Critical hole radius in a thin copper seed: limits and scaling

Problem. A copper seed of thickness h on a cobalt liner has a circular through-hole of radius R. Find the radius above which the hole grows and the energy barrier. Derive their limits and crossovers, and evaluate them for h = 4 nm.

1. Premises

The seed is a continuum with an isotropic surface energy γ that does not depend on h. The liner is flat, rigid and inert, with surface energy γₗ and copper interface energy γᵢ. The contact angle θ, measured through the copper, obeys Young's equation γₗ = γᵢ + γ cos θ with 0 < θ ≤ π. Angles in formulas are in radians, and s = 1 − cos θ. The hole keeps its prescribed shape, and R moves in the direction that lowers the energy E, counted from the intact film.

In the base case the wall is a vertical cylinder, the film is unstrained and unbounded, and the displaced copper spreads over it without changing its thickness. Parts 5, 7 and 8 modify this case one feature at a time.

2. Dimensional analysis

The base case contains h, γ and θ. Of these, γ alone carries the unit of energy, so the critical radius has the form h f(θ) and the barrier the form γh² g(θ). A wall slope φ, a temperature T, a stored energy density w and a cell radius L add the groups φ, kT/(γh²), wh/γ and h/L, where k is Boltzmann's constant.

3. Critical radius and barrier

The hole creates a wall of area 2πRh. Over an area πR² it replaces copper surface and interface by bare liner. Hence

E = 2πRhγ + πR²(γₗ − γᵢ − γ) = πγ(2Rh − sR²).

The derivative dE/dR = 2πγ(h − sR) changes from positive to negative at the maximum

R₀ = h/(1 − cos θ), E₀ = πγh²/(1 − cos θ).

A hole with R < R₀ closes and one with R > R₀ grows. With ρ = R/R₀, all thicknesses and angles fall on one curve, E/E₀ = 2ρ − ρ².

4. Limits of the contact angle

For small θ, s = (θ²/2)(1 − θ²/12 + …), so

R₀/h = E₀/(πγh²) ≈ (2/θ²)(1 + θ²/12).

Both diverge as θ → 0, where E rises with R at every radius. For θ = π − δ with small δ, s = 2 cos²(δ/2), so

R₀/h = E₀/(πγh²) ≈ (1/2)(1 + δ²/4).

The two leading terms cross at θ = 2 rad. The critical radius equals the thickness at θ = π/2.

5. Limits of the wall slope

Let the wall be a cone of fixed slope φ to the liner, 0 < φ ≤ π/2, with foot radius R and top radius R + b, where b = h cot φ. The wall area is π(2R + b)h/sin φ, the flat surface lost is π(R + b)², and baring the liner adds the energy πR²γ cos θ. With t = tan(φ/2),

E = πγ[2Rht + h²(1 − t²)/2 − sR²].

A star marks the maximum in each modified case. Here

R* = ht/s, E* = πγh²[1/2 + t²(1/s − 1/2)].

For a steep wall, φ = π/2 − η and t ≈ 1 − η, which gives R* ≈ R₀(1 − η) and E* ≈ E₀[1 − η(2 − s)]. For a shallow wall,

R* ≈ (hφ/(2s))(1 + φ²/12), E* ≈ πγh²[1/2 + (φ²/4)(1/s − 1/2)].

Since s ≤ 2, the barrier lies between πγh²/2 and E₀ for all these cones. For a wall at the contact angle, φ = θ ≤ π/2, one has t² = s/(2 − s), and therefore

R* = h/sin θ, E* = πγh².

The 1/θ² divergence of part 4 thus depends on holding the wall slope fixed as θ falls.

6. Thin limit: thermal crossover

The base-case barrier can be written

E₀/(kT) = (h/h₁)², h₁ = √(skT/(πγ)).

It exceeds kT for h > h₁ and falls below kT for h < h₁. Halving the thickness halves R₀ and divides the barrier by four.

7. Thick limit: strain crossover

Let the film carry an equal biaxial elastic strain ε in a (111) plane. Assume that the remaining film keeps this strain up to the wall, and that the displaced copper goes to a stress-free sink without adding surface area.

In cubic axes the strain tensor has ε + u on the diagonal and u off it, where ε + 3u is the strain normal to the film. With C = C₁₁ + 2C₁₂, the energy density is (3/2)C(ε + u)² + 6C₄₄u². The free surface lets u minimise it, which gives

w = Mε², M = 6CC₄₄/(C + 4C₄₄).

The hole releases πR²hw, so s in the energy of part 3 becomes s + wh/γ:

R*/R₀ = E*/E₀ = 1/(1 + h/h₂), h₂ = γs/w.

For h ≪ h₂, both ratios are approximately 1 − h/h₂. For h ≫ h₂,

R* ≈ (γ/w)(1 − h₂/h), E* ≈ (πγ²h/w)(1 − h₂/h).

The radius saturates at γ/w, and the barrier changes from quadratic to linear in h. At fixed thickness with wh/γ ≤ 2, the same crossover lies at θ₂ = arccos(1 − wh/γ). Below this angle the strain supplies more of the driving force than capillarity does.

8. Limits of the hole spacing

Give each cylindrical hole a cell of area πL² that conserves its copper, and let the unstrained film stay flat. With x = R/L, its thickness becomes h/(1 − x²). With λ = R₀/L, so that x = λρ,

E/E₀ = 2ρ/(1 − λ²ρ²) − ρ².

Stationary points satisfy ρ = (1 + x²)/(1 − x²)², or equivalently

λ = G(x), G(x) = x(1 − x²)²/(1 + x²),

and dE/dR has the sign of λ − G(x). For widely spaced holes, λ ≪ 1, expansion about ρ = 1 gives

R* ≈ R₀(1 + 3λ²), E* ≈ E₀(1 + 2λ²).

G vanishes at x = 0 and x = 1. Its single maximum between them obeys 1 − 6x² − 3x⁴ = 0, so it lies at x² = 2/√3 − 1 and has the height λ₁ = 0.243.

For λ < λ₁ there are two roots. The smaller is the critical hole, and the larger is an energy minimum at which growth stops. For λ > λ₁, that is L < L₁ = R₀/λ₁, every hole closes.

An open hole has less energy than the intact film if 2λ < x(1 − x²). The right side peaks at 2/(3√3), so this requires L > L₂ = 3√3 R₀. Between L₁ and L₂ the open hole is metastable.

9. Numbers

Take h = 4 nm and T = 500 K. Assume γ = 1.8 J/m² and θ = 30° for the seed on its liner. All results below belong to this model.

The base case gives R₀ = 29.86 nm and E₀ = 4220 eV = 9.78 × 10⁴ kT. The small-angle form gives 29.18 nm at leading order and 29.85 nm with its correction. Two other assumed angles show the sensitivity:

θ = 10°: R₀ = 263 nm, E₀ = 3.72 × 10⁴ eV
θ = 90°: R₀ = 4 nm, E₀ = 565 eV

Wall slope. At φ = θ = 30°, R* = 8 nm and E* = 565 eV. The lower bound for all the cones is 282 eV = 6550 kT.

Strain. The compiled room-temperature values for copper are C₁₁ = 168.3 GPa, C₁₂ = 121.2 GPa and C₄₄ = 75.7 GPa (Blaschke), with a linear expansion coefficient of 16.5 ppm/K (Kaye and Laby). Treat them as independent of temperature. Assume an elastic film that is stress-free at 300 K, on a substrate with an assumed expansion coefficient of 3 ppm/K. The substrate coefficient minus that of copper, multiplied by the temperature rise, is ε = −0.270 %. Then M = 261 GPa and w = 1.91 × 10⁶ J/m³. This gives R* = 28.9 nm, E* = 4090 eV and θ₂ = 5.28°.

Spacing. The thresholds are L₁ = 123 nm and L₂ = 155 nm. For an assumed L = 250 nm, λ = 0.119. The smaller root of λ = G(x) gives R* = 31.3 nm, against 31.1 nm from the expansion.

The thickness crossovers are h₁ = 0.0128 nm and h₂ = 127 nm. The seed lies more than a factor of ten from each, in the regime where R₀ ∝ h and E₀ ∝ h². Of the three modifications, the wall slope shifts the critical radius most.

The small-angle divergence R₀ ≈ 2h/θ² of part 4 is weakened by a wall at the contact angle and removed by strain, as the plot of the critical radius against θ shows for h = 4 nm and γ = 1.8 J/m². The cone with φ = θ follows h/sin θ, which grows only as 1/θ at small angles and meets the base case at θ = π/2. The strained film, with w = 1.91 × 10⁶ J/m³, stays close to the base case at large angles, falls to half of R₀ at θ₂ = 5.28°, and levels off toward γ/w = 944 nm below that angle.

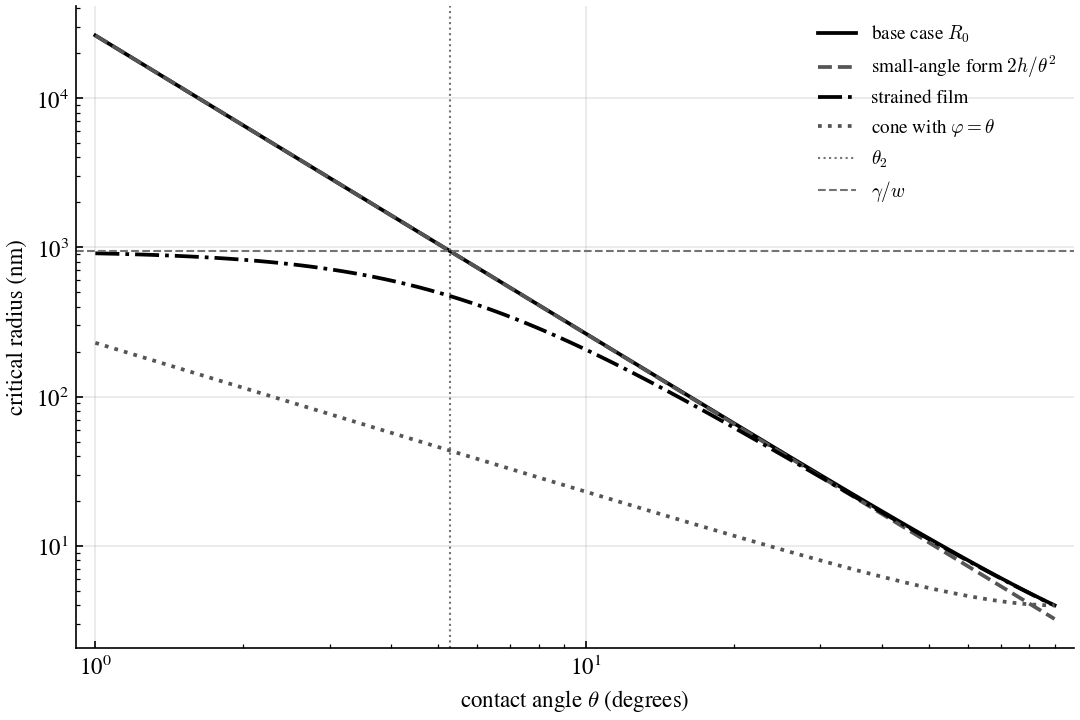

